Question: Where does the amplitude-dependent wavelength in a planar channel come from?

For 5 MeV He ions between the (100) planes of gold, I am given the potential U(x) = U₁ cosh(κx) and a formula for the wavelength of the oscillation that contains an elliptic integral. What is the smallest model that produces this formula, and what changes when all the planes are included?

Answer

Two planes with one exponential each are enough.

The model

Put two static, structureless planes at x = ±d/2. Each repels the ion with potential energy V₀ exp(−κy), where y is the distance from that plane. Between them,

U(x) = V₀ exp[−κ(d/2 − x)] + V₀ exp[−κ(d/2 + x)] = U₁ cosh(κx),

with U₁ = 2V₀ exp(−κd/2).

Take a classical, nonrelativistic ion of mass M that loses no energy and oscillates with amplitude A < d/2. No force acts along the planes, so z = vt, and the longitudinal kinetic energy E = Mv²/2 is constant. The transverse kinetic energy is E(dx/dz)², and energy conservation gives

E(dx/dz)² + U(x) = U(A).

In any even well that rises with |x|, the ion goes from x = 0 to x = A in a quarter wavelength, so

λ = 4 ∫ √(E/[U(A) − U(x)]) dx, from 0 to A.   (1)

The closed form

Write s = sinh(κA/2) and substitute sinh(κx/2) = s cos φ. Since cosh(κx) = 1 + 2 sinh²(κx/2),

U(A) − U(x) = 2U₁s² sin²φ,

dx = −(2/κ) s sin φ dφ/√(1 + s² cos²φ).

The factors s sin φ cancel in (1), leaving

λ = (4/κ) √(2E/U₁) ∫ dφ/√(1 + s² cos²φ), from 0 to π/2.   (2)

With k = tanh(κA/2) we have 1 + s² cos²φ = cosh²(κA/2)(1 − k² sin²φ). Therefore

λ = (4/κ) √(2E/U₁) sech(κA/2) K(k).   (3)

Here K(k) = ∫ dφ/√(1 − k² sin²φ), from 0 to π/2, is the complete elliptic integral of the first kind with modulus k.

As A → 0, K → π/2 and λ tends to the harmonic value

λ₀ = (2π/κ) √(2E/U₁).

The integrand of (2) decreases as s grows, so a wider oscillation has a shorter wavelength. Expanding that integrand gives λ/λ₀ = 1 − (κA)²/16 + O((κA)⁴).

Numbers

For your channel take a model metal with assumed parameters d = 0.2 nm, κ = 30 nm⁻¹ and V₀ = 200 eV. The results belong to this model, not to gold itself. At E = 5 MeV it has U₁ = 19.9 eV and λ₀ = 148.4 nm. The table compares the closed form (3) with numerical integration of the general expression (1).

A (nm) | k | λ from (3) (nm) | λ from (1) (nm) | λ/λ₀
0.02 | 0.291 | 145.14 | 145.14 | 0.978
0.04 | 0.537 | 136.06 | 136.06 | 0.917
0.06 | 0.716 | 122.98 | 122.98 | 0.829
0.08 | 0.834 | 107.91 | 107.91 | 0.727

All the planes

Now place identical planes at x = ±(n + 1/2)d for n = 0, 1, 2, … Inside the central channel, pair n contributes 2V₀ exp[−(n + 1/2)κd] cosh(κx). The geometric series sums to

U(x) = V₀ cosh(κx)/sinh(κd/2).

This is again a cosh well, with U₁ divided by 1 − exp(−κd). Equation (3) therefore holds with the new U₁, and each wavelength is multiplied by √(1 − exp(−κd)), which is 0.9988 in the model. That factor cancels in the ratio

λ/λ₀ = (2/π) sech(κA/2) K(tanh(κA/2)),

so the two-plane model and the infinite stack have the same dependence on amplitude.

The wavelength falls steadily below its harmonic value as the oscillation widens, reaching 0.727 λ₀ at A = 0.08 nm. The plot shows λ/λ₀ from (3) for κ = 30 nm⁻¹ and amplitudes up to d/2 = 0.1 nm, with the four numerical integrations of (1) lying on the curve. The expansion 1 − (κA)²/16 follows it at small amplitudes but overestimates the shortening as the ion comes closer to the planes.

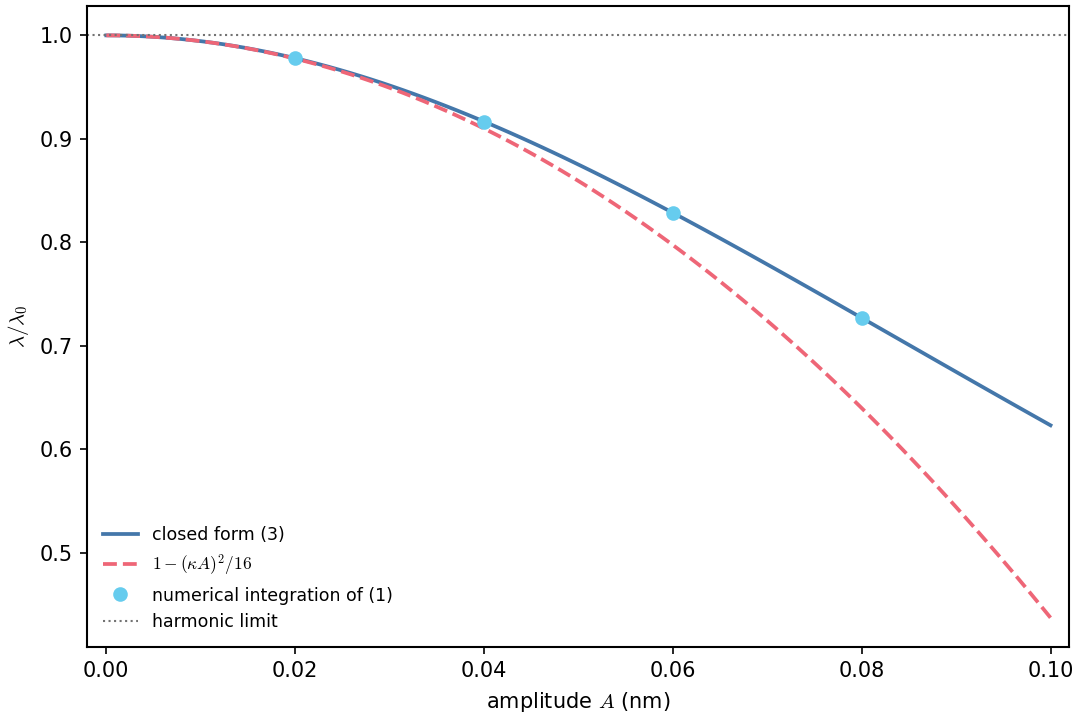

